# Best assist distance from the source-weighted point spread

A weak clear assist line at distance $d$ from a narrow clear line changes the intensity at the centre of that line's image. The attempt to find the best $d$ in comment 3 is **wrong**: it takes this change to be the assist's own intensity. Comments 1 and 2 fix the model, which the wrong attempt and the mended derivation share.

## The model

**1. At "one-dimensional imaging": the premises.** The field is scalar and monochromatic, with wavelength $\lambda$. The mask is thin: it multiplies the incident field by an amplitude transmission $t$, which is zero outside the openings. The lens is in focus and free of aberrations. It passes spatial frequencies $|f|\le \mathrm{NA}/\lambda$ with unit weight and blocks the rest. The source consists of two mutually incoherent points of equal power at $f=\pm\sigma\,\mathrm{NA}/\lambda$, with $0\le\sigma\le1$. Lengths are referred to the wafer, and the position $x$ and the distance $d$ are written in reduced form:

$$v=\frac{2\pi\,\mathrm{NA}}{\lambda}\,x,\qquad u=\frac{2\pi\,\mathrm{NA}}{\lambda}\,d .$$

The two openings are ideal lines,

$$t(v)=a\,[\delta(v)+\varepsilon\,\delta(v-u)],$$

where $a$ is the reduced width of the main line and $\varepsilon>0$ is the relative strength of the assist. "Weak" means that distances are optimised at the lowest order in $\varepsilon$. "Best" means the first positive maximum of the change in centre intensity beyond its first zero.

The setting is i-line light with $\lambda=365$ nm, $\mathrm{NA}=0.60$ and $\sigma=0.5$, so that $\lambda/\mathrm{NA}=608$ nm. The assist strength $\varepsilon=0.2$ is an assumed parameter, and the intensity changes quoted below belong to this model.

**2. At "point spread": an amplitude, with a sign.** An ideal line has a flat spectrum. With $p=f\lambda/\mathrm{NA}$, the part that passes the pupil gives the field

$$\frac{1}{2\pi}\int_{-1}^{1}e^{ipv}\,dp=\frac{h(v)}{\pi},\qquad h(v)=\frac{\sin v}{v}.$$

The function $h$ is even, equals 1 at the origin and changes sign at each nonzero multiple of $\pi$. Each source point lights the mask with a tilted plane wave $e^{\pm i\sigma v}$. Its image field is therefore

$$E_\pm(v)=\frac1\pi\int t(v')\,e^{\pm i\sigma v'}\,h(v-v')\,dv', \tag{1}$$

and the mutual incoherence of the two points gives the intensity

$$\tfrac12\left(|E_+|^2+|E_-|^2\right). \tag{2}$$

From here on, $I$ denotes the intensity at $v=0$ divided by its value without the assist, which for the ideal main line is $(a/\pi)^2$.

## The wrong attempt

**3. Wrong: "the source is incoherent, so the assist adds its intensity".** The main line alone gives

$$I_{\text{main}}=1. \tag{W1}$$

The assist alone is a line of relative strength $\varepsilon$, seen from a distance $u$. For either source point its intensity at the origin is

$$I_{\text{assist}}=\varepsilon^2h^2(u). \tag{W2}$$

The attempt now adds the two:

$$I_{\text{wrong}}=1+\varepsilon^2h^2(u). \tag{W3}$$

The zeros of $h$ are minima of this expression, so its side maxima lie where $h'(u)=0$:

$$\tan u=u. \tag{W4}$$

The first two positive roots are $u_1=4.493$ and $u_2=7.725$. The **wrong answer** is then $d=0.715\,\lambda/\mathrm{NA}=435$ nm, with a claimed gain in centre intensity of 0.189 %. The attempt also offers a second favourable position at 748 nm, with a claimed gain of 0.0659 %.

## The symptom

**4. At the wrong answer: two limits that it fails.** First let the assist slide into the main line, $u\to0$. The mask becomes a single line of strength $a(1+\varepsilon)$. Equation (1) is linear in $t$, so the intensity must be

$$I=(1+\varepsilon)^2=1.44.$$

Line (W3) gives $1+\varepsilon^2=1.04$. The missing piece is $2\varepsilon$, which is of first order in the assist strength, whereas the attempt contains no first-order term.

Second, $\sigma$ appears nowhere in (W3), so its answer would have to hold at $\sigma=0$ as well. There the mask is lit by one plane wave, and (1) gives $I=[1+\varepsilon h(u)]^2$. At the recommended position $h(u_1)=-0.217$ is negative, and $I=0.915$. In this limit the supposedly best assist darkens the centre. Line (W3) cannot describe darkening at any distance, because its correction is a square.

## The faulty line

**5. At (W3): what is incoherent with what.** Lines (W1) and (W2) are correct, each for a mask with one opening, and (W4) follows from (W3). The fault is (W3).

The incoherence in (2) is between the two *source points*. Each source point lights *both openings* with one wave, so their contributions have a fixed phase difference $\pm\sigma u$. The sum over openings must be taken before squaring, and the sum over source points after squaring. Line (W3) squares each opening separately. It thereby keeps the assist's own intensity, of order $\varepsilon^2$, in place of the interference term, of order $\varepsilon$.

## The mended derivation

**6. At "add the amplitudes": the cross term written out.** Insert both lines into (1), set $v=0$ and use the evenness of $h$:

$$\frac{E_\pm(0)}{a/\pi}=1+\varepsilon\,h(u)\,e^{\pm i\sigma u}.$$

Multiplying by the complex conjugate gives the cross term $\varepsilon h\,(e^{i\sigma u}+e^{-i\sigma u})$, the same for both source points. The average (2) is

$$I=1+2\varepsilon\,g(u)+\varepsilon^2h^2(u),\qquad g(u)=\cos(\sigma u)\,\frac{\sin u}{u}. \tag{3}$$

To first order, the assist changes the centre intensity by $2\varepsilon g(u)$. The function $g$ is the **source-weighted point spread**: the amplitude spread $h$ times the source average of the phase factor $e^{\pm i\sigma u}$. That average, $\cos\sigma u$, is the degree of coherence between the two openings. An assist is constructive at first order where $h$ and $\cos\sigma u$ have the same sign.

Equation (3) passes both tests of comment 4. It tends to $(1+\varepsilon)^2$ as $u\to0$, and it reduces to $[1+\varepsilon h(u)]^2$ at $\sigma=0$.

**7. At "first constructive position": which root to take.** For $\sigma=0$, $g=h$. The root $u_1$ lies in the negative lobe $\pi<u<2\pi$, so the first constructive side position is $u_2$, or $d=1.230\,\lambda/\mathrm{NA}$.

For $\sigma=1$ the double-angle formula gives

$$g(u)=\frac{\sin 2u}{2u}=h(2u).$$

This is the same curve compressed by a factor of two. The first side extremum, $2u=u_1$, is again destructive. The first constructive one has $2u=u_2$, so

$$d=\frac{u_2}{4\pi}\,\frac{\lambda}{\mathrm{NA}}=0.615\,\frac{\lambda}{\mathrm{NA}}\qquad(\sigma=1).$$

The coefficient depends on $\sigma$ and has to be found afresh for the setting.

**8. At $\sigma=1/2$: a zero without a change of sign.** Writing $\sin u=2\sin(u/2)\cos(u/2)$ gives

$$g(u)=\frac{2\sin(u/2)\cos^2(u/2)}{u}.$$

At $u=\pi$ the point spread and the degree of coherence change sign together, so $g$ touches zero and rises again. The first constructive side lobe is $\pi<u<2\pi$, where both factors are negative. Between $2\pi$ and $4\pi$, $g\le0$.

Setting the derivative of $\ln g$ to zero in the constructive lobe gives

$$\frac12\cot\frac u2-\tan\frac u2-\frac1u=0. \tag{4}$$

The left side runs from $+\infty$ to $-\infty$ across the lobe. Its derivative is

$$-\frac{1}{4\sin^2(u/2)}-\frac{1}{2\cos^2(u/2)}+\frac1{u^2},$$

which is negative because $1/u^2<1/4$ there. Equation (4) thus has a single root in the lobe, $u_*=4.914$, and

$$d_*=0.782\,\frac{\lambda}{\mathrm{NA}}=476\ \text{nm},\qquad g(u_*)=0.154.$$

No later lobe does better. Further positive values require $u>4\pi$, where $g\le1/u<1/(4\pi)=0.0796$.

**9. At "weak": what the second-order term does.** In (3) the ratio of the assist's own intensity to the interference term is

$$\frac{\varepsilon^2h^2}{2\varepsilon g}=\frac{\varepsilon\,h(u)}{2\cos\sigma u},$$

which is 2.57 % at $u_*$. Keeping both terms changes the condition for the maximum to $g'+\varepsilon hh'=0$. Its root lies at 474.4 nm, against the first-order value of 475.8 nm.

For two equal assists at $\pm d$, the phase factors combine in the field itself. The relative field is $1+2\varepsilon g(u)$ for either source point, and $I=[1+2\varepsilon g(u)]^2$. For $\varepsilon<1/2$ the bracket is positive, since $|g|\le1$. The maximum for the pair then lies at $u_*$ with no second-order shift.

**10. At "narrow": giving the lines a width.** Let the main line be clear over $|v|<c$, where $c=\pi\,\mathrm{NA}\,w/\lambda$ for a width $w$. In (1) at $v=0$, the imaginary part of the integrand is odd and integrates to zero. Both source points give the same real field,

$$A=\frac1\pi\int_{-c}^{c}g(v)\,dv=\frac{\operatorname{Si}[(1+\sigma)c]+\operatorname{Si}[(1-\sigma)c]}{\pi},$$

where $\operatorname{Si}(z)=\int_0^z h(v)\,dv$. The second form follows from $2\cos\sigma v\,\sin v=\sin(1+\sigma)v+\sin(1-\sigma)v$. The sine integral is positive for positive argument, so $A>0$.

An ideal assist $b\,\delta(v-u)$ adds the field $(b/\pi)\,h(u)\,e^{\pm i\sigma u}$. Equation (3) therefore holds with $\varepsilon=b/(\pi A)$, and the first-order best distance does not depend on the width of the main line, provided the assist lies outside it. For an assumed width $w=300$ nm, the chosen $\varepsilon$ corresponds to $b=0.496$, or an assist width of 48.0 nm.

If the assist is spread over that width, its interference term is proportional to the integral of $g$ from $u-b/2$ to $u+b/2$. This integral is stationary where $g(u+b/2)=g(u-b/2)$, which puts the best centre-to-centre distance at 475.7 nm.

## The size of the error

**11. At the numbers: position, gain and sign.** The table evaluates (3) for a single ideal assist in the setting of comment 1. The last three columns are changes in centre intensity, in percent of the unassisted value. The column for the assist's own intensity is the whole prediction of the wrong attempt.

| Position | $d$ (nm) | Own intensity $\varepsilon^2h^2$ | Interference $2\varepsilon g$ | Total $I-1$ |
|---|---|---|---|---|
| Wrong first choice, $u_1$ | 435 | 0.189 | 5.44 | 5.62 |
| Mended choice, $u_*$ | 476 | 0.159 | 6.18 | 6.34 |
| Wrong second choice, $u_2$ | 748 | 0.0659 | −3.86 | −3.79 |

*Position.* The slip puts the assist 40.7 nm too close, an error of 8.56 %. At that distance the interference term reaches $g(u_1)/g(u_*)=0.880$ of its best value. Neither figure depends on $\varepsilon$.

*Gain.* At the attempt's own first position, the true change exceeds the claimed one by the factor

$$1+\frac{2\cos\sigma u_1}{\varepsilon\,h(u_1)}=29.8,$$

and this factor grows without bound as the assist is made weaker.

*Sign.* At the second position the point spread is positive, $h(u_2)=0.128$, but the degree of coherence is negative, $\cos\sigma u_2=-0.751$. The assist that was predicted to brighten the centre by 0.0659 % darkens it by 3.79 %.

The plot below shows the change in centre intensity against the assist distance for $\sigma=0.5$, $\varepsilon=0.2$ and $\lambda/\mathrm{NA}=608$ nm. The full result (3) closely follows the interference term $2\varepsilon g$, whereas the prediction of (W3) stays small and is never negative. The attempt's first position $u_1$ falls short of the maximum near $u_*$, and its second position $u_2$ lies in a lobe where the assist darkens the centre.

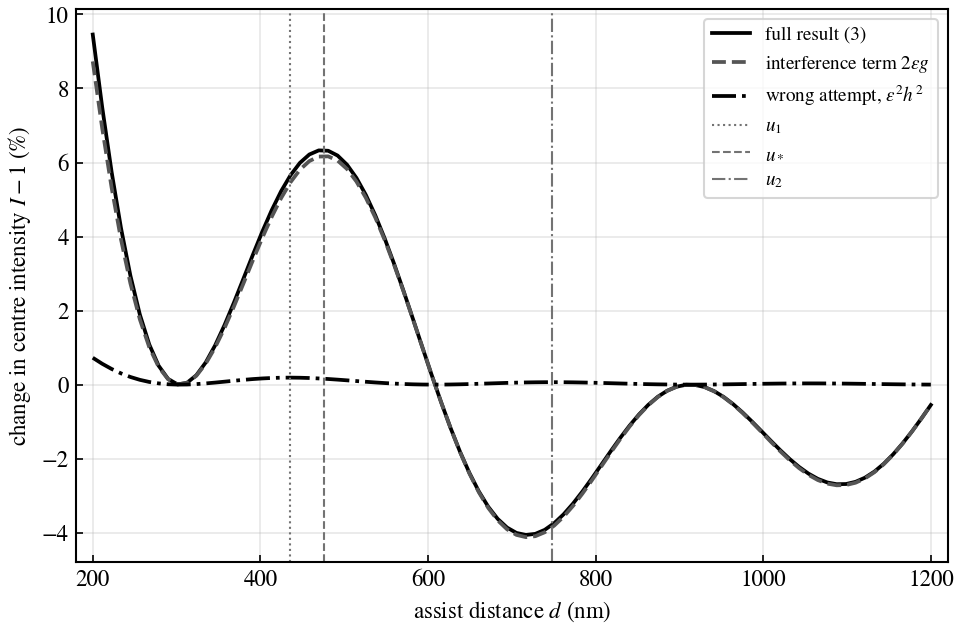

